Logarithmic threshold drift from border-trap filling in pulsed I-V

STATEMENT

An n-channel germanium MOSFET has a GeO₂/Al₂O₃ gate stack, treated as one dielectric of thickness tox and permittivity εox = εr ε₀. Depth x runs from the channel interface (x = 0) to the gate (x = tox). Electron traps of uniform density Nt per volume capture from the channel with the time

τ(x) = t₀ exp(x/λ).

A gate pulse of length t fills the traps down to the depth

xm = λ ln(t/t₀),

and shifts the threshold voltage by

ΔVt = (q Nt/εox) (tox xm − xm²/2), for 0 < xm < tox.

Here q > 0 is the elementary charge, and a positive ΔVt means that a higher gate voltage is needed to reach threshold.

Premises:
• The traps are neutral and empty before the pulse and carry −q when filled. Nt counts the traps whose energy lets the pulse fill them.
• Sharp front: a trap is filled if τ(x) < t and empty otherwise.
• t₀ and λ do not change as charge accumulates, and the traps exchange no electrons with the gate.
• The reading ramp after the pulse leaves the trap occupation unchanged.
• Threshold is defined by a fixed surface potential and a fixed charge in the semiconductor. Interface charge is also fixed.

PROOF

1. Depth of the front. The condition τ(x) < t reads x < λ ln(t/t₀), so the filled region is 0 < x < xm.

2. Voltage of the trapped charge. Let E be the field component along x and ρ(x) the trapped charge density. At threshold, Gauss's law fixes E(0), because the charges at and below the interface are fixed. Trapping therefore changes the field by

ΔE(x) = (1/εox) ∫₀ˣ ρ(x′) dx′.

The surface potential is fixed, so the gate voltage at threshold changes by

ΔVt = −∫₀^tox ΔE(x) dx = −(1/εox) ∫₀^tox (tox − x) ρ(x) dx.

The last step exchanges the order of integration: charge at depth x contributes to the field over the remaining distance tox − x. This distance to the gate is the charge's lever arm.

3. Integration. With ρ = −q Nt for x < xm and ρ = 0 beyond,

ΔVt = (q Nt/εox) ∫₀^xm (tox − x) dx = (q Nt/εox) (tox xm − xm²/2). ∎

Logarithmic slope. Since dxm/d(ln t) = λ,

dΔVt/d(ln t) = (q Nt λ/εox) (tox − xm).

The drift is thus linear in ln t to first order in xm/tox, and its slope falls as the front approaches the gate. The linear term alone, q Nt tox xm/εox, exceeds the full shift by the fraction xm/(2tox − xm).

REPLACING THE SHARP FRONT BY FIRST-ORDER CAPTURE

If each trap fills as f = 1 − exp(−t/τ(x)), set s = (x − xm)/λ. Then f = 1 − exp(−e⁻ˢ), while the sharp front has f = 1 for s < 0 and f = 0 for s > 0. Let g(s) be the difference between the two occupations, smooth minus sharp. For t₀ ≪ t ≪ τ(tox) the limits of s may be extended to ±∞. Integration by parts and the substitution u = e⁻ˢ give

∫ g ds = −∫₀^∞ ln u e⁻ᵘ du = γ,
∫ s g ds = ½ ∫₀^∞ (ln u)² e⁻ᵘ du = ½ (γ² + π²/6),

where γ is Euler's constant. With the lever arm tox − xm − λs, the shift exceeds the sharp-front value by

(q Nt λ/εox) [γ (tox − xm) − ½ λ (γ² + π²/6)].

QUESTION

A model transistor has tox = 5 nm and receives a pulse of t = 1 ms. The assumed parameters are εr = 8, Nt = 10¹⁹ cm⁻³, λ = 0.1 nm and t₀ = 0.1 ns. One quantity is changed at a time, and all others keep their starting values. How does ΔVt respond if

(a) the pulse is made 10 times longer,
(b) tox is doubled,
(c) λ is reduced to 4/5 of its value,
(d) t₀ is made 10 times larger,
(e) εr is raised to 5/4 of its value?

ANSWER BY REASONING

(a) The shift rises. The front advances by d = λ ln 10 and adds a slab of filled traps. These lie closer to the gate than the old front, so the gain is smaller than the starting slope times ln 10.

(b) The shift more than doubles. The front stays in place and the trapped charge is the same, but every filled trap gains the full added thickness as lever arm. Its old lever arm was shorter than tox, so its contribution more than doubles.

(c) The shift falls, but by less than 1/5. The trapped charge falls to 4/5. The remaining charge lies closer to the channel on average, and its longer mean lever arm recovers part of the loss.

(d) The shift falls. Only the ratio t/t₀ enters, so the change acts like a pulse 10 times shorter. The front retreats by the same d as it advances in (a), but the slab lost lies nearer the channel than the slab gained in (a). The loss is therefore larger than that gain.

(e) The shift falls to exactly 4/5. The trapped charge and its position are unchanged, and each field contribution scales as 1/εr.

ANSWER BY CALCULATION

Starting point: xm = 1.61 nm and ΔVt = 153 mV. The linear term alone would be larger by 19.2 percent. First-order capture in place of the sharp front would raise the shift by 2.7 percent. The changes below use the sharp front.

The plot below shows the sharp-front ΔVt and its linear term against the pulse length t, with tox, εr, Nt, λ and t₀ held at their starting values; the vertical line marks the pulse of 1 ms. On the logarithmic time axis the linear term is a straight line, while the full shift bends increasingly below it as the front approaches the gate and the lever arm of newly filled traps shrinks.

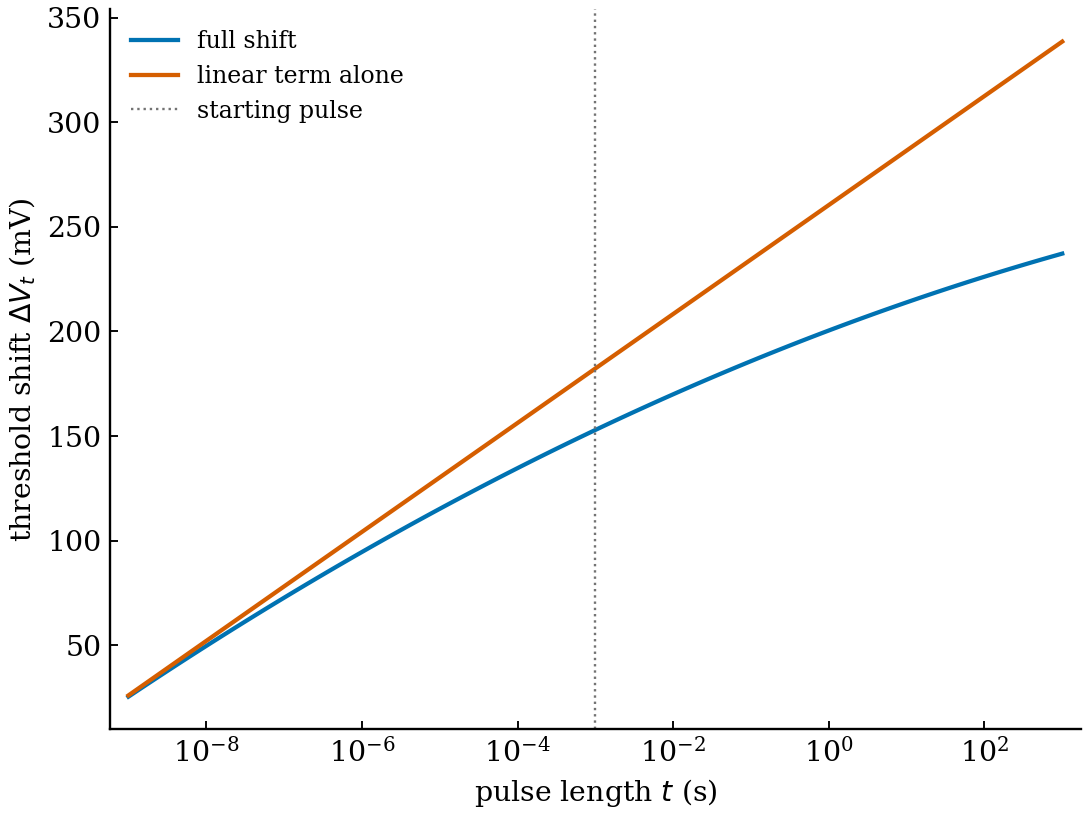

(a) The difference of the two shifts is (q Nt/εox) d (tox − xm − d/2). It equals +17.0 mV, against 17.6 mV from the starting slope. The new shift is 170 mV.

(b) The ratio of new to old shift is (2tox − xm/2)/(tox − xm/2) = 2.19. The new shift is 335 mV, a change of +182 mV.

(c) With r = 4/5, the ratio is r (tox − r xm/2)/(tox − xm/2) = 0.831. The new shift is 127 mV, a change of −25.9 mV.

(d) The change is −(q Nt/εox) d (tox − xm + d/2) = −18.2 mV. Its size exceeds the gain in (a) by (q Nt/εox) d² = 1.20 mV. The new shift is 135 mV.

(e) The new shift is 122 mV, a change of −30.6 mV.

In all five cases the front stays between the channel and the gate, so the formula applies before and after each change. The signs and the bounds found by reasoning agree with the calculated values.